# How a spin-torque oscillator limits its own amplitude

We integrated the equation of motion of a uniformly magnetized perpendicular film, without thermal noise, at a current $\zeta=1.3$ times the threshold for self-oscillation. Linear theory holds the current's drive $\Gamma_-$ and the damping $\Gamma_+$ constant, so its envelope (Fig. 1a, dashed) grows without limit. The computed oscillation leaves this envelope and levels off.

Figure 1b shows why. The amplitude grows at the rate $\Gamma_--\Gamma_+$, the vertical gap between the solid curves. The gap starts near $0.3\,\Gamma_G$, where $\Gamma_G$ is the small-amplitude damping rate, and closes from both sides. The curves meet closer to the upper dashed line than to the lower one: rising damping closes more of the gap than weakening drive.

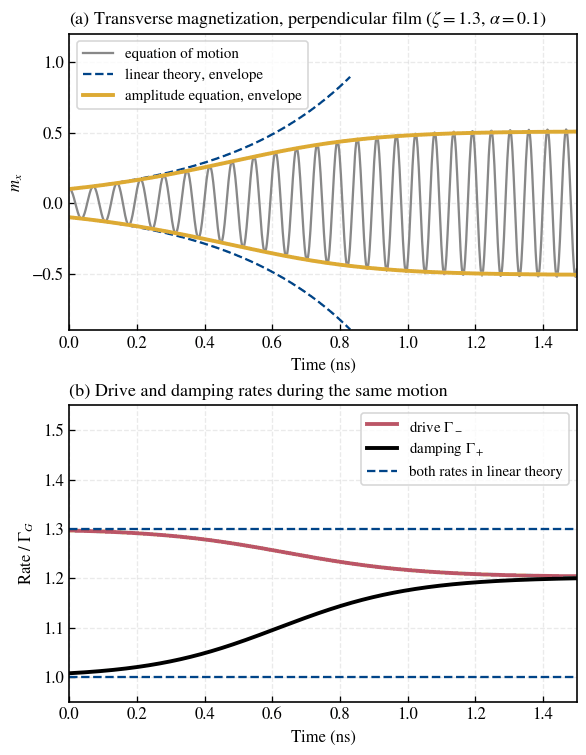

**Figure 1. Growth and saturation of precession.** (a) Transverse magnetization $m_x$ from the full equation of motion (grey), with envelopes from linear theory (dashed) and from an amplitude equation whose rates vary linearly with oscillation power (yellow). (b) Drive and damping rates along the full motion, in units of $\Gamma_G$; dashed lines mark their constant values in linear theory. Model parameters: applied field 1.5 T, demagnetizing field 1.0 T, damping constant $\alpha=0.1$.

## The frequency sets the balance

The rise in damping can be traced to the spacing of the grey peaks. As the magnetization tilts, the demagnetizing field opposing the applied field weakens, and the precession frequency $\omega$ rises from its small-amplitude value $\omega_0$. With $p=(1-m_z)/2$,

$$\Gamma_-=\zeta\alpha\omega_0(1-p),\qquad \Gamma_+=\alpha\omega(1-p).$$

The shared factor cancels when the rates are equal, leaving $\omega/\omega_0=\zeta$. Growth therefore stops once precession has sped up by the same factor by which the current exceeds threshold. The first three cycles in Fig. 1a take about 0.21 ns; three saturated cycles should take $0.21/1.3\approx0.16$ ns, which the peaks at the right-hand edge confirm.